# Ring exchange in the half-filled Hubbard model: problems and solutions

**Premises and notation.** A finite bipartite cluster holds as many electrons as sites and has the Hamiltonian

$$H=T+UD,\qquad T=-t\sum_{\langle ij\rangle}(h_{ij}+h_{ji}),\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow}. \tag{1}$$

The operator $h_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}$ moves an electron from $j$ to $i$. Each nearest-neighbour bond $\langle ij\rangle$ is counted once, $t$ is real and $U>0$. All expansions are in $t/U\to0$ at fixed cluster size.

The projector $\Pi$ selects the states with $D=0$, which have one electron on every site. They are identified with spin states by writing the creation operators in the order of the sites. Spins are measured in units of $\hbar$, the operator $P_{ij}$ exchanges the spins on $i$ and $j$, and $\{A,B\}=AB+BA$.

## Problem 1. Permutations and spin operators

(a) Express $P_{ij}$ and the singlet projector $X_{ij}$ through $\mathbf S_i\cdot\mathbf S_j$, and reduce $\{X_{12},X_{23}\}$ to two-spin terms.

(b) Let $R$ move four spins cyclically, $1\to2\to3\to4\to1$. Express $R+R^{-1}$ through two-spin terms and

$$Q=(\mathbf S_1\cdot\mathbf S_2)(\mathbf S_3\cdot\mathbf S_4)+(\mathbf S_1\cdot\mathbf S_4)(\mathbf S_2\cdot\mathbf S_3)-(\mathbf S_1\cdot\mathbf S_3)(\mathbf S_2\cdot\mathbf S_4). \tag{2}$$

**Solution.** (a) The product $\mathbf S_i\cdot\mathbf S_j$ equals $1/4$ on the symmetric triplet and $-3/4$ on the antisymmetric singlet. Hence

$$P_{ij}=\tfrac12+2\,\mathbf S_i\cdot\mathbf S_j,\qquad X_{ij}=\tfrac12(1-P_{ij})=\tfrac14-\mathbf S_i\cdot\mathbf S_j .$$

A spin 1/2 has two states, so the antisymmetriser of three spins vanishes. Written out, this says

$$\{P_{12},P_{23}\}=P_{12}+P_{23}+P_{13}-1, \tag{3}$$

where the left side is the sum of the two cyclic permutations of the three spins. Substituting $P_{ij}=1-2X_{ij}$ gives

$$\{X_{12},X_{23}\}=\tfrac12\,(X_{12}+X_{23}-X_{13}). \tag{4}$$

(b) Let $r_{ijkl}$ be the sum of the cycle $i\to j\to k\to l\to i$ and its inverse. Take the anticommutator of (3) with $P_{34}$, and apply (3) again on the right side:

$$r_{1234}+r_{1243}=2P_{12}P_{34}+P_{13}+P_{14}+P_{23}+P_{24}-2 .$$

Exchanging the labels 2 and 4 gives an equation for $r_{1234}+r_{1324}$. Exchanging instead 2 and 3 gives one for $r_{1324}+r_{1243}$. The first two equations minus the third yield

$$R+R^{-1}=P_{12}P_{34}+P_{14}P_{23}-P_{13}P_{24}+P_{13}+P_{24}-1 .$$

In spin operators, with the sum running over all six pairs,

$$R+R^{-1}=4Q+\sum_{i<j}\mathbf S_i\cdot\mathbf S_j+\tfrac14 . \tag{5}$$

## Problem 2. The effective Hamiltonian

Split $T=T_++T_0+T_-$, where the three parts change $D$ by $+1$, $0$ and $-1$. Find an operator on the spin states whose eigenvalues are the low energies of $H$ through order $t^4/U^3$.

**Solution.** Let $\Psi$ be an eigenstate whose energy $E$ tends to zero with $t$, and put $\psi=\Pi\Psi$ and $\bar\Pi=1-\Pi$. A hop out of a spin state creates a doubly occupied site, so $\Pi T\Pi=0$. Eliminating $\bar\Pi\Psi$ from the Schrödinger equation gives

$$E\psi=\Pi T\bar\Pi\,(E-\bar\Pi H\bar\Pi)^{-1}\,\bar\Pi T\psi .$$

Expanding the inverse in powers of $T$ produces sequences of hops, with a factor $(E-UD)^{-1}$ for each intermediate state. Every hop changes the number of electrons on one sublattice by one, so an odd number of hops cannot lead back to a spin state.

For two hops, $D$ runs through $0,1,0$. For four hops it runs through $0,1,1,1,0$ or $0,1,2,1,0$. The corresponding operators are

$$K=\Pi T_-T_+\Pi,\qquad L=\Pi T_-T_0^2T_+\Pi,\qquad M=\Pi T_-^2T_+^2\Pi .$$

Since $E$ is of order $t^2/U$, it can be set to zero in the four-hop denominators, while the two-hop denominator is expanded as $(E-U)^{-1}=-1/U-E/U^2-\dots$ This gives

$$E\psi=\left[-\frac KU-\frac{EK}{U^2}-\frac{L}{U^3}-\frac{M}{2U^3}\right]\psi+O(t^6/U^5).$$

In the second term the leading relation $E\psi=-K\psi/U$ may be inserted. The result is the Hermitian operator

$$H_{\rm eff}=-\frac KU+\frac{1}{U^3}\left(K^2-L-\tfrac12M\right), \tag{6}$$

with a remainder of order $t^6/U^5$.

## Problem 3. Bonds and the list of clusters

(a) Evaluate $K$ and the contribution of a single bond to (6).

(b) Which other sets of bonds contribute at fourth order on a square lattice that has no four-step path winding round its boundaries?

**Solution.** (a) On spin states, $\sum_{\sigma\sigma'}c^\dagger_{i\sigma}c_{i\sigma'}c^\dagger_{j\sigma'}c_{j\sigma}$ acts as $P_{ij}$. Anticommuting the fermion operators therefore gives, for any two different sites,

$$h_{ij}h_{ji}\,\Pi=(1-P_{ij})\,\Pi=2X_{ij}\,\Pi . \tag{7}$$

In $K$ the second hop has to undo the first, and each bond can be crossed first in either direction. Thus $K=4t^2\sum_{\langle ij\rangle}X_{ij}$.

On a single bond the first hop leaves one site empty and the other doubly occupied. The next hop restores single occupancy, so $L=M=0$. With $X_{ij}^2=X_{ij}$,

$$H_{\rm bond}=\left(-\frac{4t^2}{U}+\frac{16t^4}{U^3}\right)X_{ij}. \tag{8}$$

(b) In a sequence that returns to a spin state, every site receives as many electrons as it loses. The hops therefore form closed loops: either two round trips across bonds, or one circuit of an elementary square, called a plaquette. The two round trips may use the same bond, two disjoint bonds, or two bonds with a common site.

Each $h_{ij}$ commutes with the operators of all other sites. The terms that use a given set of bonds can thus be computed on that set alone.

For disjoint bonds $b$ and $b'$, with two-hop operators $K_b$ and $K_{b'}$, the square $K^2$ contains $2K_bK_{b'}$. In $M$ the two doubly occupied sites can be created in two orders and removed in two orders, which gives $4K_bK_{b'}$. There is no term in $L$, because the second hop either lowers $D$ on the first bond or raises it on the other. The sum in (6) is $(2-\tfrac12\cdot4)K_bK_{b'}=0$.

What remains to be computed is the path of two bonds and the plaquette.

## Problem 4. The three-site path

For the path 1–2–3, find the part of (6) that uses both bonds.

**Solution.** Three electrons cannot doubly occupy two sites, so $M=0$. By (4), the mixed part of $K^2$ is

$$16t^4\{X_{12},X_{23}\}=8t^4(X_{12}+X_{23}-X_{13}).$$

Next write $L=(T_0T_+\Pi)^\dagger(T_0T_+\Pi)$. Two hops that end with $D=1$ carry one unit of charge from one end of the path to the other, in either order of the hops:

$$T_0T_+\Pi=t^2\left(\{h_{32},h_{21}\}+\{h_{12},h_{23}\}\right)\Pi .$$

Reordering the fermion operators gives

$$h_{21}h_{32}\,\Pi=-\sum_{\sigma\sigma'}c^\dagger_{3\sigma'}c_{1\sigma}\,c^\dagger_{2\sigma}c_{2\sigma'}\,\Pi=-h_{31}P_{12}\,\Pi .$$

Together with the commutator $[h_{32},h_{21}]=h_{31}$, this yields

$$\{h_{32},h_{21}\}\,\Pi=h_{31}(1-2P_{12})\,\Pi .$$

By (7), this process contributes to $L/t^4$ the operator

$$(1-2P_{12})\,2X_{13}\,(1-2P_{12})=2X_{13}-4\{P_{12},X_{13}\}+8X_{23},$$

where $P_{12}X_{13}P_{12}=X_{23}$ was used. Equation (4), relabelled, gives $\{P_{12},X_{13}\}=X_{13}-X_{12}+X_{23}$. The contribution is therefore $4X_{12}+4X_{23}-2X_{13}$.

The mirror process ends in an orthogonal charge configuration and contributes the same amount, so

$$L=t^4\,(8X_{12}+8X_{23}-4X_{13}).$$

In $K^2-L$ the nearest-neighbour terms cancel, and a coupling of the two ends is left:

$$H_{\rm path}=-\frac{4t^4}{U^3}X_{13}=\frac{4t^4}{U^3}\left(\mathbf S_1\cdot\mathbf S_3-\tfrac14\right). \tag{9}$$

## Problem 5. The plaquette

Find the part of (6) that uses each bond of the plaquette 1–2–3–4 once.

**Solution.** The four hops circulate in one of two directions. Take $1\to2\to3\to4\to1$, whose hops can act in 24 orders. None of them occurs in $K^2$, which consists of round trips.

If the first two hops lie on adjacent bonds, they leave $D=1$ and the sequence belongs to $L$. If they lie on opposite bonds, they leave $D=2$ and it belongs to $M$. In units of $-t^4/U^3$, the weight of an order is accordingly 1 or $1/2$.

*The operator of one order.* Let $\Gamma$ be the set of sites at which the incoming hop acts before the outgoing hop. At these sites the annihilation operator stands to the left of the creation operator. Wick's theorem, with the empty lattice as vacuum, writes the product of hops as a sum over all subsets of $\Gamma$, the sites of the subset being contracted and the rest normal ordered.

A contraction at $j$ replaces $h_{kj}h_{ji}$ by $h_{ki}$ and so removes $j$ from the loop. A normal-ordered loop through $n$ sites moves each of its $n$ electrons to the next site. Restoring the site order of the creation operators costs the sign of an $n$-cycle. The loop thus acts as $(-1)^{n-1}$ times the cyclic permutation of its spins, and as the identity for $n=1$.

*Counting the orders.* The first hop starts outside $\Gamma$ and ends inside it, so $\Gamma$ has one, two or three sites.

- With three sites the hops follow one another round the loop, and with one site they act in the reverse sequence. Either set fixes the order.
- For $\Gamma=\{2,3\}$ the hop $1\to2$ is first and $3\to4$ is last. The other two act in either order.
- For $\Gamma=\{2,4\}$ the hops $1\to2$ and $3\to4$ act first, in either order, and the other two follow in either order.

| Set $\Gamma$ | Number of sets | Orders per set | Weight per order | Weight per set |
|---|---|---|---|---|
| one site | 4 | 1 | 1 | 1 |
| two adjacent sites | 4 | 2 | 1 | 2 |
| two opposite sites | 2 | 4 | 1/2 | 2 |
| three sites | 4 | 1 | 1 | 1 |

A given subset of $m$ contracted sites collects the weights of all sets $\Gamma$ that contain it. Its total weight $W_m$ is

$$W_0=4+6\cdot2+4=20,\qquad W_1=1+3\cdot2+3=10,\qquad W_2=2+2=4,\qquad W_3=1 .$$

*The sum.* With $C$ the cyclic permutation of three remaining spins, this direction of circulation gives

$$-\frac{t^4}{U^3}\left[-20R+10\sum_{\rm triples}C-4\sum_{i<j}P_{ij}+4\right].$$

The opposite direction gives the same expression with every permutation inverted. Each pair of sites lies in two of the four triples, so (3) implies $\sum_{\rm triples}(C+C^{-1})=2\sum_{i<j}P_{ij}-4$. Adding both directions,

$$H_\square=\frac{t^4}{U^3}\left[20(R+R^{-1})-12\sum_{i<j}P_{ij}+32\right].$$

Finally insert (5) and $\sum_{i<j}P_{ij}=3+2\sum_{i<j}\mathbf S_i\cdot\mathbf S_j$:

$$H_\square=\frac{t^4}{U^3}\left[80\,Q-4\sum_{i<j}\mathbf S_i\cdot\mathbf S_j+1\right]. \tag{10}$$

The two-spin sum includes the four edges and both diagonals.

## Problem 6. The square lattice

Assemble $H_{\rm eff}$ for a periodic square lattice of $N=\ell^2$ sites, with $\ell$ even and at least 6. Check the result on the fully polarised state.

**Solution.** The condition on $\ell$ makes the lattice bipartite and excludes winding loops of four hops. The effective Hamiltonian is then the sum of (8), (9) and (10) over all bonds, paths and plaquettes. In units of $t^4/U^3$, the fourth-order coefficients of $\mathbf S_i\cdot\mathbf S_j$ are as follows.

- Nearest neighbours share one bond and two plaquettes: $-16-2\cdot4=-24$.
- Second neighbours, across a diagonal, are the ends of two paths and share one plaquette: $2\cdot4-4=4$.
- Third neighbours, two steps apart along an axis, are the ends of one path: $4$.

Per site there are two bonds, six paths and one plaquette, so the fourth-order constant is $2\cdot4-6+1=3$. Hence

$$H_{\rm eff}=E_0+J_1\sum_{\rm 1st}\mathbf S_i\cdot\mathbf S_j+J_2\sum_{\rm 2nd}\mathbf S_i\cdot\mathbf S_j+J_3\sum_{\rm 3rd}\mathbf S_i\cdot\mathbf S_j+J_c\sum_\square Q_\square , \tag{11}$$

$$\boxed{J_1=\frac{4t^2}{U}-\frac{24t^4}{U^3},\qquad J_2=J_3=\frac{4t^4}{U^3},\qquad J_c=\frac{80t^4}{U^3}}$$

Here $E_0=N(-2t^2/U+3t^4/U^3)$. Each pair and each plaquette is counted once, and $Q_\square$ is (2) with the sites numbered in sequence round the plaquette. The result holds at half filling, for the nearest-neighbour hopping and on-site repulsion of (1), up to terms of order $t^6/U^5$.

In the fully polarised state the Pauli principle blocks every hop, so the energy has to vanish. There $\mathbf S_i\cdot\mathbf S_j=1/4$ and $Q_\square=1/16$, and there are two pairs of each kind per site. Equation (11) gives the energy per site

$$\frac{E_0}{N}+\frac{J_1+J_2+J_3}{2}+\frac{J_c}{16}=(-2+2)\frac{t^2}{U}+(3-8+5)\frac{t^4}{U^3}=0 .$$

## Problem 7. Square cyclobutadiene

Model the $\pi$ system of square cyclobutadiene by (1) on a ring of four sites, with one orbital per carbon atom and four electrons.

(a) Find the spin Hamiltonian through fourth order.

(b) Find its levels and the gap $\Delta$ from the lowest singlet to the lowest triplet.

(c) Evaluate $\Delta$ for an assumed hopping $t$ = 2.5 eV and assumed repulsions $U$ = 10, 25 and 50 eV. Compare with a numerical diagonalisation of (1).

**Solution.** (a) The ring has four bonds, four paths and one plaquette. Each edge belongs to one plaquette instead of two, so its fourth-order coefficient is $-16-4=-20$. Each diagonal again joins the ends of two paths and lies in one plaquette. There are no third neighbours, and the fourth-order constant is $4\cdot4-4+1=13$.

With $\mathbf S_a=\mathbf S_1+\mathbf S_3$ and $\mathbf S_b=\mathbf S_2+\mathbf S_4$, the sum over the edges is $\mathbf S_a\cdot\mathbf S_b$, and

$$H_{\rm ring}=-\frac{4t^2}{U}+\frac{13t^4}{U^3}+J_1'\,\mathbf S_a\cdot\mathbf S_b+J_2\,(\mathbf S_1\cdot\mathbf S_3+\mathbf S_2\cdot\mathbf S_4)+J_cQ , \tag{12}$$

$$J_1'=\frac{4t^2}{U}-\frac{20t^4}{U^3}.$$

The couplings $J_2$ and $J_c$ are those of the lattice.

(b) Label the states by $S_a$, $S_b$ and the total spin $S$. Then

$$\mathbf S_a\cdot\mathbf S_b=\tfrac12\left[S(S+1)-S_a(S_a+1)-S_b(S_b+1)\right],\qquad \sum_{i<j}\mathbf S_i\cdot\mathbf S_j=\tfrac12\left[S(S+1)-3\right].$$

The product $\mathbf S_1\cdot\mathbf S_3$ is $1/4$ for $S_a=1$ and $-3/4$ for $S_a=0$, and likewise for the other diagonal. The operator $R+R^{-1}$ is diagonal in the same basis:

- For $S_a=S_b=1$, both pair states are symmetric and $R$ exchanges two spins 1. Its eigenvalue is $(-1)^S$.
- For $S_a=S_b=0$, it exchanges the two singlets and reverses one of them, so $R=-1$.
- For $S_a\ne S_b$, one has $R^2=P_{13}P_{24}=-1$, so $R+R^{-1}=0$.

Equation (5) now supplies $Q$, and (12) the energies.

| $(S_a,S_b)$ | $S$ | $\mathbf S_a\cdot\mathbf S_b$ | $R+R^{-1}$ | $Q$ | Energy |
|---|---|---|---|---|---|
| (1,1) | 0 | $-2$ | $2$ | $13/16$ | $-12t^2/U+120t^4/U^3$ |
| (1,1) | 1 | $-1$ | $-2$ | $-7/16$ | $-8t^2/U$ |
| (0,0) | 0 | $0$ | $-2$ | $-3/16$ | $-4t^2/U-8t^4/U^3$ |
| (1,0), (0,1) | 1 | $0$ | $0$ | $1/16$ | $-4t^2/U+16t^4/U^3$ |
| (1,1) | 2 | $1$ | $2$ | $1/16$ | $0$ |

The two singlets, three triplets and one quintet account for all 16 spin states. For small $t/U$ the ground state is the singlet in the first row, and

$$\Delta=J_1'-\frac54J_c=\frac{4t^2}{U}-\frac{120t^4}{U^3}. \tag{13}$$

The four-spin term supplies five sixths of the fourth-order reduction of this gap. The upper singlet and the two upper triplets coincide at second order. At fourth order the triplets lie above the singlet by $J_2+J_c/4=24t^4/U^3$.

(c) Diagonalise (1) in the 36 states with $S^z=0$ and in the 16 states with $S^z=1$. For all three repulsions, the lowest level of the first sector is absent from the second and is therefore a singlet. The next level occurs in both sectors. Its energy is negative, whereas the quintet has zero energy, so it is a triplet. The difference of these two levels is the last column below. All energies are in eV and belong to the model with its assumed parameters.

| $U$ | $U/t$ | $J_1'$ | $J_c$ | $\Delta$, second order | $\Delta$ from (13) | $\Delta$ from (1) |
|---|---|---|---|---|---|---|
| 10 | 4.0 | 1.72 | 3.12 | 2.50 | −2.19 | 0.741 |
| 25 | 10 | 0.950 | 0.200 | 1 | 0.700 | 0.761 |
| 50 | 20 | 0.494 | 0.0250 | 0.500 | 0.463 | 0.465 |

At $U$ = 50 eV the fourth-order terms reduce the error of the gap from 7.6 % to 0.48 %. At $U$ = 25 eV they reduce it from 31 % to 8.0 %.

The truncated gap (13) changes sign at $U/t=\sqrt{30}$ ≈ 5.48. The choice $U$ = 10 eV lies below this ratio, and there (12) places the triplet beneath the singlet. This inversion is a product of the truncation: the four-site Hubbard ring with the same parameters has a singlet ground state, 0.741 eV below its lowest triplet.

Truncating the expansion at fourth order gave the gap (13), which is plotted against $U$ at fixed $t$ = 2.5 eV, together with the second-order gap $4t^2/U$ and the gap from the diagonalisation of (1). The second-order curve lies above the exact one, while (13) approaches it from below and follows it closely at large $U$. Towards small $U$ the truncated gap falls through zero at $U=\sqrt{30}\,t$ ≈ 13.7 eV, whereas the exact gap stays positive over the whole range shown.

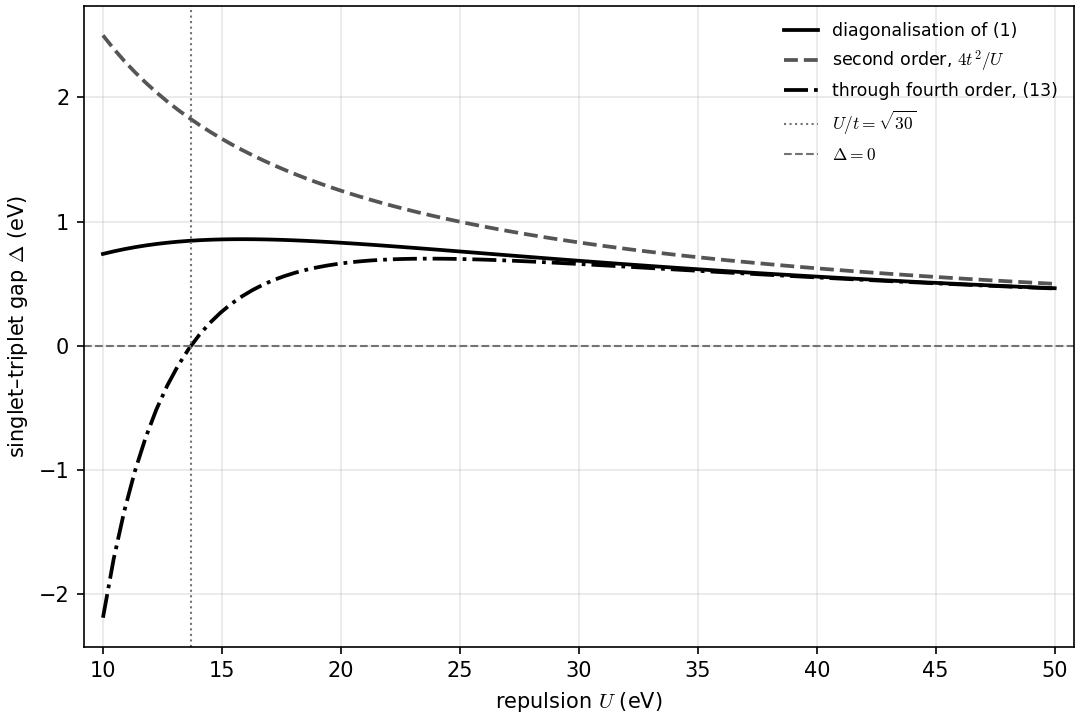

